# Appendix: The energy dependence of $W$ in the Platzman balance

## The balance and the assumption

Let a photon of energy $h\nu$ ionise one molecule, and let the ensuing electron cascade deposit all its energy in the resist. On average there are $N_i$ ionisations, the first included, and $N_x$ neutral excitations. An ionisation costs on average $E_i$, not counting the kinetic energy of the freed electron, and an excitation costs $E_x$. Each ionisation frees one electron, which ends below the lowest excitation threshold with mean energy $E_s$. Each mean energy is a mean total divided by the mean count, and ion pairs are counted before recombination.

Energy conservation, $h\nu=N_iE_i+N_xE_x+N_iE_s$, gives

$$
N_i=\frac{h\nu}{W},\qquad W=E_i+\frac{N_x}{N_i}E_x+E_s. \tag{1}
$$

Since $E_i$ is at least the lowest ionisation energy $I_{\min}$ and the other terms are non-negative, $N_i\le h\nu/I_{\min}$.

Equation (1) is an identity if $W$ is formed from cascades at that same photon energy. The assumption examined here enters when $W$ is replaced by a constant, its high-energy limit $W_\infty$, to predict the yield $N_0=h\nu/W_\infty$.

## Where the energy dependence arises

Take a model with one ionisation energy $I$ and one excitation energy $E_x$, where $E_x<I<2E_x$. Excited molecules do not ionise, and electrons above $E_x$ have no other energy losses.

- An electron of kinetic energy $T>I$ ionises with constant probability $p$ per collision and excites with probability $q=1-p$. Write $r=q/p$.
- After an ionisation, the two electrons share $T-I$ with a uniform distribution.
- An electron that falls between $E_x$ and $I$ makes one last excitation. A fraction $f$ of all electrons does so.

The photon makes the first ionisation, so electron collisions make $N_i-1$. These are accompanied on average by $r$ excitations each, whence

$$
N_x=r(N_i-1)+fN_i .
$$

Let $E_c=fE_x+E_s$ be the mean energy of an electron when it first lies below $I$. The balance becomes

$$
N_i=\frac{h\nu+rE_x}{I+rE_x+E_c(h\nu)}. \tag{2}
$$

Thus $W_\infty=I+rE_x+E_c(\infty)$. The term $rE_x$ in the numerator is a correction of relative order $1/h\nu$. A term in $1/h\nu$ within $E_c$ would contribute at the same order, so the cascade has to be solved.

## The first correction

Put $y=(T-I)/I$ and $a=E_x/I$. Let $g(y)$ be the mean number of ionisations caused by an electron and its descendants, with $g=0$ for $y<0$. Conditioning on the first collision gives, for $y>0$,

$$
g(y)=p\left[1+\frac{2}{y}\int_0^{y-1}g(z)\,dz\right]+q\,g(y-a). \tag{3}
$$

Let $G(s)$ be the Laplace transform of $g$, and set $H=(1-qe^{-as})G$. Multiplying Eq. (3) by $y$ and transforming gives

$$
-\frac{dH}{ds}=\frac{p}{s^2}+\frac{2k(s)}{s}H,\qquad k(s)=\frac{pe^{-s}}{1-qe^{-as}} .
$$

The integrating factor is $s^2\varphi(s)$, and the solution that vanishes as $s\to\infty$ is

$$
H(s)=\frac{p}{s^2\varphi(s)}\int_s^\infty\varphi(u)\,du,\qquad
\varphi(u)=\exp\left[-2\int_0^u\frac{1-k(t)}{t}\,dt\right].
$$

Define $m=\int_0^\infty\varphi(u)\,du$. To first order in $s$, the integral in $H$ is $m-s$, while $\varphi=1-2(1+ra)s$ and $p/(1-qe^{-as})=1-ras$. Hence

$$
G(s)=\frac{m}{s^2}+\frac{m(2+ra)-1}{s}+O(1).
$$

The other singularities of $G$ lie on the line $\operatorname{Re}s=(\ln q)/a<0$, so the pole at the origin gives the large-$y$ form

$$
g(y)\simeq m(y+2+ra)-1. \tag{4}
$$

The photoelectron starts with $T=h\nu-I$, so $y+2=h\nu/I$ and $N_i=1+g$. The slope of Eq. (4) identifies $W_\infty=I/m$, and

$$
\boxed{N_i\simeq\frac{h\nu+rE_x}{W_\infty}=N_0\left(1+\frac{rE_x}{h\nu}\right).} \tag{5}
$$

Comparison with Eq. (2) shows that $E_c$ has no term in $1/h\nu$. The first correction is positive because the photon's own ionisation is not accompanied by the $r$ excitations.

For an incident electron of energy $T$, Eq. (4) instead gives $[T-E_c(\infty)]/W_\infty$ ion pairs. This correction is negative, because the incident electron retains energy below $I$ without having been freed by an ionisation.

## Size for a calixarene glass

Represent the molecular glass by this model with assumed parameters $I=$ 9 eV, $E_x=$ 6 eV and $r=$ 0.5, and take $h\nu=$ 92 eV. The results are the model's, not those of a particular calixarene. Quadrature gives $m=$ 0.585, so $W_\infty=$ 15.4 eV and $E_c(\infty)=$ 3.38 eV.

| Estimate | Mean number of ion pairs |
|---|---|
| Constant $W$, $N_0$ | 5.98 |
| Corrected, Eq. (5) | 6.18 |
| Direct solution of Eq. (3) | 6.18 |
| Incident electron of the same energy | 5.76 |
| Bound $h\nu/I$ | 10.2 |

The direct solution uses midpoint grids with steps $1/3$ and $1/6$ in $y$, interpolated to the photoelectron energy and extrapolated to zero in the square of the step. It differs from Eq. (5) by less than a tenth of the correction.

Dropping the assumption of constant $W$ therefore adds 0.195 ion pairs per absorbed photon, or 3.26 per cent, and lowers the energy per pair in Eq. (1) to 14.9 eV.

The energy per ion pair $W$ is plotted against the incident energy for $I=$ 9 eV, $E_x=$ 6 eV and $r=$ 0.5, with curves from the large-$y$ form, Eq. (4), and points from the direct solution for a photon with step $1/6$. As the energy rises, $W$ approaches $W_\infty=$ 15.4 eV from below for a photon and from above for an incident electron. A constant $W$ thus underestimates the photon's yield and overestimates the electron's, by a fraction that grows towards low energies.

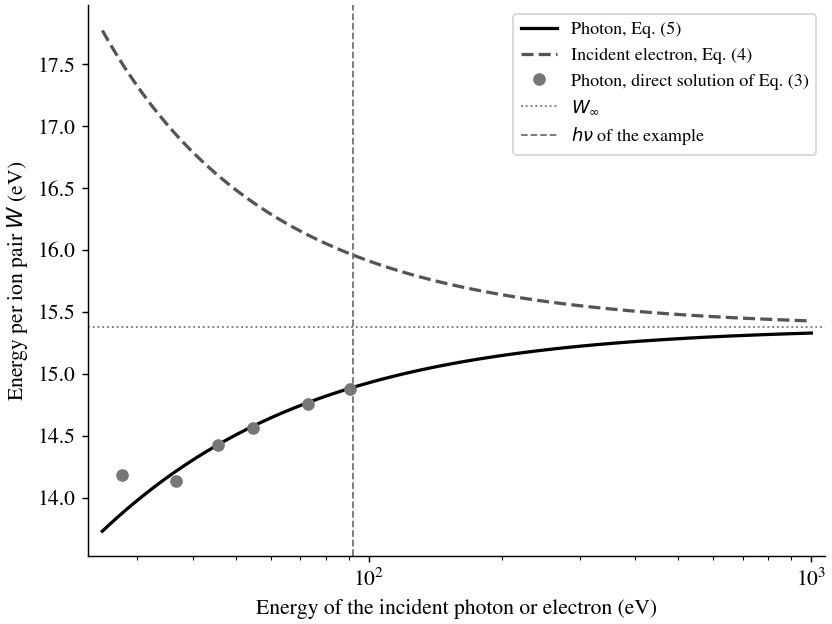

